# Find the integer behind each small component

In the Dirac equation, an electron state has a large and a small component. To leading order, the radial function $Q$ of the small one follows from that of the large one, $P$:

$$Q\propto \frac{dP}{dr}+\frac{\kappa}{r}P .$$

Here $\kappa$ is a nonzero integer set by the orbital and total angular momentum. Both 2p states below share $P\propto r^2e^{-r/2a}$, where $a$ is the Bohr radius divided by the nuclear charge number. Panels (a) and (b) show $P^2$ and $Q^2$, each scaled to area 1. **Which $\kappa$ belongs to each panel?**

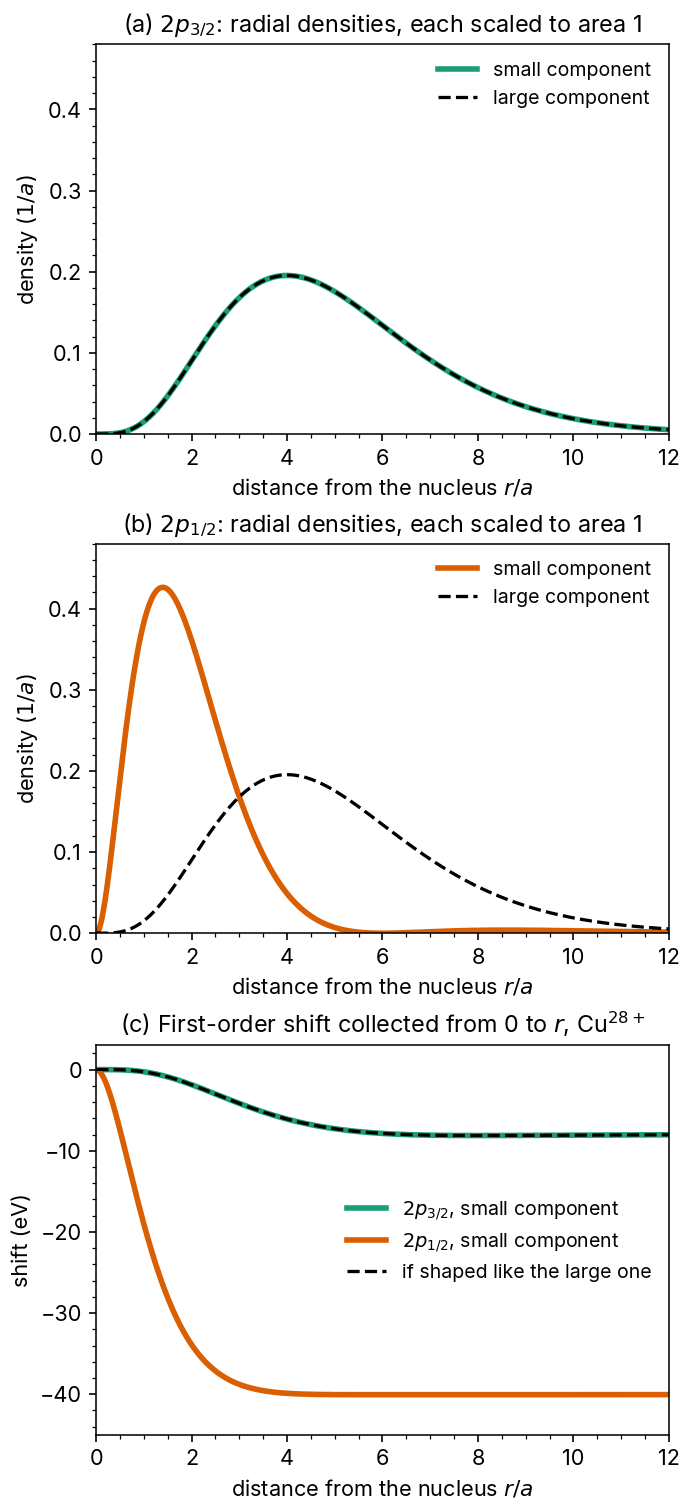

**Line of reasoning.** Inserting $P$ gives

$$Q\propto\left(\frac{2+\kappa}{r}-\frac{1}{2a}\right)P .$$

In (a), the two densities coincide everywhere, so the bracket cannot depend on $r$. This requires $\kappa=-2$.

In (b), find the distance $r_0$ where the orange curve touches zero between its tall hump and its faint outer one. The bracket vanishes there, so

$$\kappa=\frac{r_0}{2a}-2 .$$

Your reading should land on $\kappa=+1$. The large component has no such node: $dP/dr$ and $\kappa P/r$ cancel each other at this one distance. Closer in, the bracket, now $3/r-1/2a$, grows steadily towards the nucleus, so the small component's density sits further inward than $P^2$.

Panel (c) turns this into energy for one-electron copper with a fixed point nucleus. The first-order relativistic shift is the integral of $V-E_0$ over the small component's density, with $V$ the potential energy and $E_0$ the nonrelativistic level. Both small components carry the same weight in the norm, about 0.28%, so only their placement can separate the curves. By $r=2a$, the orange curve has collected about 34 of its final 40 eV of lowering; the teal one has about 2 of 8 eV. The gap between the plateaus is the first-order fine-structure splitting, produced here by changing one integer in $Q$.